## Appendix: Flow through the film and the oxidant-transport limit

**Where the assumption enters.** A solid of molar volume $V_m$ and molar mass $M$ releases $n$ electrons per formula unit to an oxidant that accepts $m$ per molecule; write $\nu=n/m$. Dissolution at molar flux $N$ removes the solid at the rate $R=NV_m$ and consumes oxidant at the flux $\nu N$.

We take all removal to proceed by this reaction, with the products dissolving as they form. The oxidant crosses, without reacting, a steady planar liquid film of fixed thickness $\delta$, constant mass density $\rho$ and constant oxidant diffusivity $D$. The coordinate $z$ points into the liquid from the receding surface, and the oxidant concentration $c$ runs from $c(0)=c_s$ to $c(\delta)=C$. With Fick's law referred to the mass-average velocity $v$, the oxidant balance is

$$vc-D\frac{dc}{dz}=-\nu N. \tag{1}$$

The assumption examined here is $v=0$. It gives $\nu N=k_m(C-c_s)$ with $k_m=D/\delta$, and since $c_s\ge0$,

$$R\le R_0=\frac{m}{n}\,k_mCV_m. \tag{2}$$

**Dropping the assumption.** The mass of the liquid reactants returns to the liquid in the products, together with the mass of the dissolved solid. The net mass flux is therefore $\rho v=MN$, whatever species the products form. This flow is uniform across the film and opposes the incoming oxidant.

Inserting $v=MN/\rho$ in (1) gives $D\,dc/dz=N(\nu+Mc/\rho)$. Separation of variables yields

$$N=k_m\int_{c_s}^{C}\frac{dc}{\nu+Mc/\rho}=\frac{\rho k_m}{M}\ln\frac{\nu\rho+MC}{\nu\rho+Mc_s}.$$

The flux is largest at $c_s=0$, so the limit becomes

$$R\le R_1=R_0\,\frac{\ln(1+B)}{B},\qquad B=\frac{m}{n}\,\frac{MC}{\rho}. \tag{3}$$

Here $B$ is the mass of solid that the oxidant in unit mass of bulk liquid can dissolve. Writing $\ln(1+B)/B=\int_0^1dt/(1+Bt)$ shows that $R_1<R_0$: the bound (2) still holds but cannot be reached. Expanding the integrand with its remainder gives

$$\frac{R_1}{R_0}=1-\frac{B}{2}+B^2\int_0^1\frac{t^2\,dt}{1+Bt}. \tag{4}$$

The first relative correction is thus $-B/2$, and the remainder lies between $0$ and $B^2/3$. Neither depends on $k_m$ or $V_m$.

**Size for GaAs in hydrogen peroxide.** Oxidation to Ga(III) and As(III) can be written

$$\mathrm{GaAs+3H_2O_2+3H^+\rightarrow Ga^{3+}+H_3AsO_3+3H_2O},$$

so $n=6$, $m=2$ and $\nu=3$. The mass of a formula unit is 144.6 amu. We assume a model liquid with $\rho$ = 1000 kg/m³ and $k_m$ = 0.002 cm/s, and a model solid with $V_m$ = 30 cm³/mol; the tabulated values belong to this model.

| $C$ (mol/m³) | $B$ | $R_0$ (nm/s) | $R_1$ (nm/s) | $B/2$ (%) | $1-R_1/R_0$ (%) |
|---|---|---|---|---|---|
| 100 | 0.00482 | 20.00 | 19.95 | 0.241 | 0.240 |
| 1000 | 0.0482 | 200.0 | 195.3 | 2.41 | 2.34 |
| 3000 | 0.145 | 600.0 | 560.4 | 7.23 | 6.60 |

The reduction grows with concentration and reaches 1% at $C$ = 421 mol/m³. At the highest tabulated concentration it is still below a tenth, and the first-order term overstates it by 0.63 percentage points, within the bound of 0.70 points set by (4).

How far does the first-order term follow the true reduction as the oxidant concentration rises? The plot shows $1-R_1/R_0$ against $C$ for GaAs in hydrogen peroxide at $\rho$ = 1000 kg/m³, together with the bounds $B/2$ and $B/2-B^2/3$ that follow from (4); none of the curves depends on $k_m$ or $V_m$. The three nearly coincide up to the 1% reduction marked at 421 mol/m³, beyond which the full result falls increasingly below the straight line $B/2$ and stays just above the lower bound.

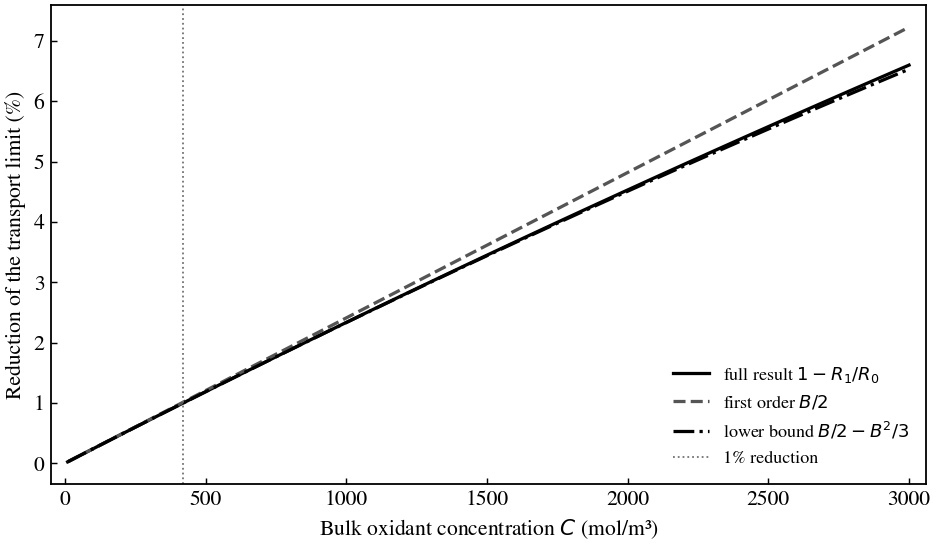

